# Where to put the mandrel width when a space that is too small is the failure

Dear colleague,

Your EUV mandrels stand at a pitch of 36 nm, and each carries a spacer on both sidewalls. After the mandrels are removed the spacers are the lines, and two kinds of space lie between them. The core space is where a mandrel stood. The gap space lies between the spacers of neighbouring mandrels. A space fails when it is narrower than a limit, and a wide space does not count as a failure. The mandrel width should then be set below the value that makes the two spaces equal, by an amount I derive here in two ways.

## The model and its conventions

Let $w$ be the mandrel width at the moment of spacer deposition, $s$ the spacer thickness on one sidewall, and $P$ the mandrel pitch. Neighbouring mandrels share the same $w$, all spacers share the same $s$, and $P$ does not fluctuate. The two spaces are

$$S_c = w, \qquad S_g = P - w - 2s .$$

With a mean spacer thickness $s_0$, the spaces are equal on average when the mandrel width is $w_0 = P/2 - s_0$. Both spaces then have mean $w_0$. The failure limit is $S_{\min} = w_0 - T$ for both, with $T>0$.

Now shift the mean mandrel width by $d$, positive for a wider mandrel, and leave $P$ and $s_0$ alone. Write $w = w_0 + d + x$ and $s = s_0 + y$, where $x$ and $y$ are fluctuations of zero mean. The clearances above the limit are

$$S_c - S_{\min} = T + d + x, \qquad S_g - S_{\min} = T - d - x - 2y .$$

The fluctuations are uncorrelated, with variances $V_m$ for $x$ and $V_s$ for $y$, and the shift does not change them. I use the abbreviations

$$a = \sqrt{V_m}, \qquad h = \sqrt{V_s}, \qquad b = \sqrt{V_m + 4V_s},$$

with $a>0$ and $h>0$.

**Result.** The worst margin, counted in sigmas, is largest at

$$d^* = -\,T\,\frac{b-a}{a+b},$$

and there both spaces have the margin

$$z^* = \frac{2T}{a+b}.$$

## First derivation: a fixed budget of margin

This route treats each space as a random quantity and asks how many of its own standard deviations separate its mean from the limit.

**Step 1: the sigmas.** The core space fluctuates by $x$, so its standard deviation is $a$. The gap space fluctuates by $-(x+2y)$. Since $x$ and $y$ are uncorrelated,

$$\langle (x+2y)^2\rangle = \langle x^2\rangle + 4\langle xy\rangle + 4\langle y^2\rangle = V_m + 4V_s = b^2 .$$

The factor is 4 because one common thickness error enters the gap twice, and the doubled error is then squared.

**Step 2: the margins.** Dividing each mean clearance by its standard deviation gives

$$z_c = \frac{T+d}{a}, \qquad z_g = \frac{T-d}{b}.$$

**Step 3: the budget.** Multiply each margin by its own sigma and add. The shift cancels:

$$a\,z_c + b\,z_g = (T+d) + (T-d) = 2T .$$

Moving the mandrel width therefore redistributes a fixed total clearance $2T$ between the two spaces.

**Step 4: an upper bound.** Let $z_{\min}$ be the smaller of $z_c$ and $z_g$. Both margins are at least $z_{\min}$, and $a$ and $b$ are positive, so

$$2T = a\,z_c + b\,z_g \;\ge\; (a+b)\,z_{\min}
\quad\Longrightarrow\quad z_{\min} \le \frac{2T}{a+b}.$$

This holds for every shift $d$. Equality requires both margins to equal $z_{\min}$, because a larger value of either one would make the left side larger than the right.

**Step 5: the shift that reaches the bound.** Setting $z_c = z_g$ gives

$$b(T+d) = a(T-d) \;\Longrightarrow\; d\,(a+b) = -T(b-a),$$

which is $d = d^*$. The mean clearances at this shift are

$$T + d^* = \frac{2Ta}{a+b}, \qquad T - d^* = \frac{2Tb}{a+b}.$$

Divided by $a$ and $b$ respectively, both give $2T/(a+b)$. The bound is reached, at one value of $d$, and the result is proved. Each space receives clearance in proportion to its sigma.

## Second derivation: the largest disc in the process window

This route uses no variance of a space. It works in the plane of the two process errors and asks how large a region of errors can be tolerated.

**Step 1: the window.** Let $X = d + x$ be the deviation of the mandrel width from $w_0$. A process point $(X, y)$ keeps both spaces at or above the limit when

$$X \ge -T \quad\text{and}\quad X + 2y \le T .$$

This is a wedge bounded by two straight lines. The process is centred at $(d, 0)$, so choosing the mandrel shift means sliding the centre along the line $y=0$.

**Step 2: the measure of size.** Count mandrel errors in units of $a$ and spacer errors in units of $h$:

$$u = X/a, \qquad v = y/h .$$

The error region $x^2/V_m + y^2/V_s \le k^2$ is then a disc of radius $k$ about $(d/a, 0)$. Define the margin of the process as the largest $k$ for which the whole disc lies in the wedge. A disc whose centre is in the wedge fits when its radius does not exceed the distance from its centre to either boundary line.

**Step 3: the triangle.** Three points matter, given here in the scaled coordinates $(u,v)$:

- $A = (-T/a,\; T/h)$, the tip of the wedge, where both spaces sit at the limit;
- $B = (-T/a,\; 0)$, where the core limit crosses the line of zero spacer error;
- $C = (T/a,\; 0)$, where the gap limit crosses that line.

The wedge is the angle at $A$ between the rays through $B$ and $C$. The side lengths follow from the coordinates:

$$AB = \frac{T}{h}, \qquad BC = \frac{2T}{a},$$

$$AC = \sqrt{\frac{4T^2}{a^2} + \frac{T^2}{h^2}} = \frac{T}{ah}\sqrt{a^2 + 4h^2} = \frac{T\,b}{a\,h}.$$

Hence $AB : AC = a : b$. Here $b$ has appeared as the length of a hypotenuse.

**Step 4: the best centre.** Let $D$ be the point where the bisector of the angle at $A$ meets $BC$. Every point of the bisector is equally far from the two boundary lines, so a disc about $D$ can touch both. Now take another centre $E$ on the segment $BC$. Its distance to the line $AB$ is $EB$ times the sine of the angle at $B$, and its distance to the line $AC$ is $EC$ times the sine of the angle at $C$. If $E$ lies between $B$ and $D$, then $EB < DB$ and the core limit is closer than it was from $D$. If $E$ lies between $D$ and $C$, then $EC < DC$ and the gap limit is closer. Either way the largest disc that fits is smaller. A centre outside the segment violates a limit before any error is added. The best centre is $D$.

**Step 5: its position.** The angle bisector theorem states $BD : DC = AB : AC$, which here equals $a : b$. Therefore

$$BD = \frac{a}{a+b}\,BC = \frac{a}{a+b}\cdot\frac{2T}{a} = \frac{2T}{a+b}.$$

The side $AB$ is perpendicular to $BC$, so $BD$ is the distance from $D$ to the core limit, and hence the radius of the disc. This is $z^*$. The mandrel shift is $a$ times the $u$ coordinate of $D$:

$$d^* = a\left(-\frac{T}{a} + \frac{2T}{a+b}\right) = \frac{-T(a+b) + 2Ta}{a+b} = -\,T\,\frac{b-a}{a+b}.$$

## Why both routes speak of the same margin

The first route defined a margin for each space, the second a margin for the process. They agree at every shift with $|d|\le T$. For a point in the error region of size $k$, the Cauchy–Schwarz inequality gives

$$x + 2y = a\,\frac{x}{a} + 2h\,\frac{y}{h} \le \sqrt{a^2+4h^2}\;\sqrt{\frac{x^2}{V_m}+\frac{y^2}{V_s}} \le k\,b ,$$

with equality at $x = kV_m/b$, $y = 2kV_s/b$. The gap limit is thus kept throughout the region when $kb \le T-d$, which is $k \le z_g$. The most negative $x$ in the region is $-ka$, so the core limit is kept when $k \le z_c$. The process margin is the smaller of $z_c$ and $z_g$.

The equality point also tells you which combination of errors threatens the gap first: a wide mandrel together with a thick spacer, in the ratio $x : y = V_m : 2V_s$.

## Your numbers

You have $T =$ 2.5 nm, a mandrel sigma of 0.4 nm and a spacer sigma of 0.4 nm. To quote widths as well as shifts I take an assumed mean spacer thickness of 9 nm. It enters neither $d^*$ nor $z^*$. The equal-space mandrel width is then 9 nm and the failure limit 6.50 nm.

The sigmas of the two spaces are $a =$ 0.400 nm and $b =$ 0.894 nm. The optimum shift is −0.955 nm, so the mandrel becomes narrower.

| Quantity | Equal spaces | Shifted mandrel |
|---|---|---|
| Mean core space (nm) | 9 | 8.05 |
| Mean gap space (nm) | 9 | 9.95 |
| Core margin (sigmas) | 6.25 | 3.86 |
| Gap margin (sigmas) | 2.80 | 3.86 |

At equal spaces the core has margin to spare and the gap sets the worst case. The shift raises the worst margin from 2.80 to 3.86 sigmas. In exchange, the mean gap is wider than the mean core by $-2d^* =$ 1.91 nm, and the distances between neighbouring line centres alternate by the same amount.

The core and gap margins cross at $d^*$, and the lower of the two lines, which is the worst margin, falls away on both sides of the crossing, more steeply towards narrower mandrels. The lines are $z_c$ and $z_g$ against the mean mandrel shift $d$, with $T =$ 2.5 nm, a mandrel sigma of 0.4 nm and a spacer sigma of 0.4 nm held fixed.

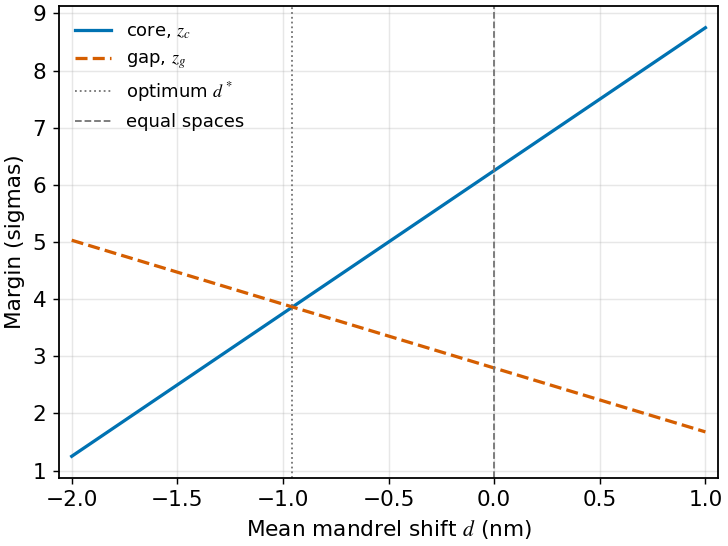

At the shifted setting, the nearest point of gap failure is a mandrel 0.691 nm too wide together with a spacer 1.38 nm too thick. The nearest point of core failure is a mandrel 1.55 nm too narrow with no spacer error.

Because your two sigmas are equal, $b = \sqrt5\,a$, and the result reduces to

$$d^* = -\frac{3-\sqrt5}{2}\,T, \qquad z^* = \frac{2}{1+\sqrt5}\,\frac{T}{a}.$$

The shift then depends on $T$ and not on the common sigma. If both sigmas improve together, the margin rises while the best mandrel width stays where it is.

## If the sigmas are not equal

Let $\rho = h/a$ be the ratio of spacer sigma to mandrel sigma, and $q = b/a = \sqrt{1+4\rho^2}$. Then

$$\frac{d^*}{T} = -\frac{q-1}{q+1}, \qquad \frac{z^*}{T/b} = \frac{2q}{1+q}.$$

The second ratio is the gain in worst margin over the equal-space setting, where the gap margin $T/b$ is the smaller one.

| $\rho$ | $d^*/T$ | Gain in worst margin |
|---|---|---|
| 1/2 | −0.172 | 1.17 |
| 1 | −0.382 | 1.38 |
| 2 | −0.610 | 1.61 |

The gain equals $2 - 2/(1+q)$. It grows with $q$ and stays below 2, so retargeting the mandrel less than doubles the worst margin, however large the spacer sigma is.

## If you miss the optimum

Suppose the mean mandrel width lands at $d^* + e$. The margins become

$$z_c = z^* + \frac{e}{a}, \qquad z_g = z^* - \frac{e}{b}.$$

A mandrel that is too narrow ($e<0$) costs $|e|/a$ in worst margin, and one that is too wide costs $e/b$. Since $b>a$, the narrow side is the steeper one. For a targeting error of 0.2 nm, your process loses 0.500 sigmas on the narrow side and 0.224 on the wide side.

## Worst margin and number of failures are different goals

If $x$ and $y$ are independent and Gaussian, a space with margin $z$ fails with probability $Q(z) = \tfrac12\,\mathrm{erfc}(z/\sqrt2)$. The expected number of failing spaces in one core–gap pair is

$$N(d) = Q(z_c) + Q(z_g).$$

With $\varphi(z) = e^{-z^2/2}/\sqrt{2\pi}$ and $Q' = -\varphi$,

$$N'(d) = -\frac{\varphi(z_c)}{a} + \frac{\varphi(z_g)}{b}, \qquad N''(d) = \frac{z_c\,\varphi(z_c)}{a^2} + \frac{z_g\,\varphi(z_g)}{b^2}.$$

For $|d|<T$ both margins are positive, so $N''>0$ and a stationary point there is the minimum on that interval. At $d^*$ the slope is $\varphi(z^*)(1/b - 1/a)$, which is negative. A slightly wider mandrel therefore lowers $N$. Setting $N'=0$ gives

$$z_c^2 - z_g^2 = 2\ln\frac{b}{a}.$$

For your process this puts the shift at −0.898 nm. The expected number per pair is 0.00259 at equal spaces, 1.12 × 10⁻⁴ at $d^*$ and 1.04 × 10⁻⁴ at the minimum of $N$. Choose $d^*$ if your criterion is the margin of the weaker space, and the other shift if it is the total count under Gaussian errors.

## What each route assumes

**Both routes** assume a fixed pitch, a mandrel width shared by neighbours, a spacer thickness shared by all sidewalls, the same limit for both spaces, and sigmas and a limit that do not move with the shift.

**The first route** needs two positive standard deviations, $a$ for the core and $b$ for the gap. It uses no shape of distribution and no joint behaviour of the two spaces. The absence of correlation between mandrel and spacer enters in Step 1 alone. With a covariance $c = \langle xy\rangle$ the same step gives $b^2 = V_m + 4V_s + 4c$, and Steps 2 to 5 stand unchanged with this $b$, provided it is positive. If you measure the spread of the two spaces directly, you can insert the measured $a$ and $b$ without splitting them into mandrel and spacer parts.

**The second route** needs the two process errors themselves, each with a positive sigma, and an error region that is an ellipse aligned with the mandrel and spacer axes. It needs no probabilities: $a$ and $h$ may be read as tolerance units for the two errors. A correlation tilts the ellipse, and the side lengths in Step 3 must then be recomputed. For $h = 0$ the scaling $v = y/h$ breaks down, whereas the first route still applies and gives $b = a$, no shift, and the margin $T/a$.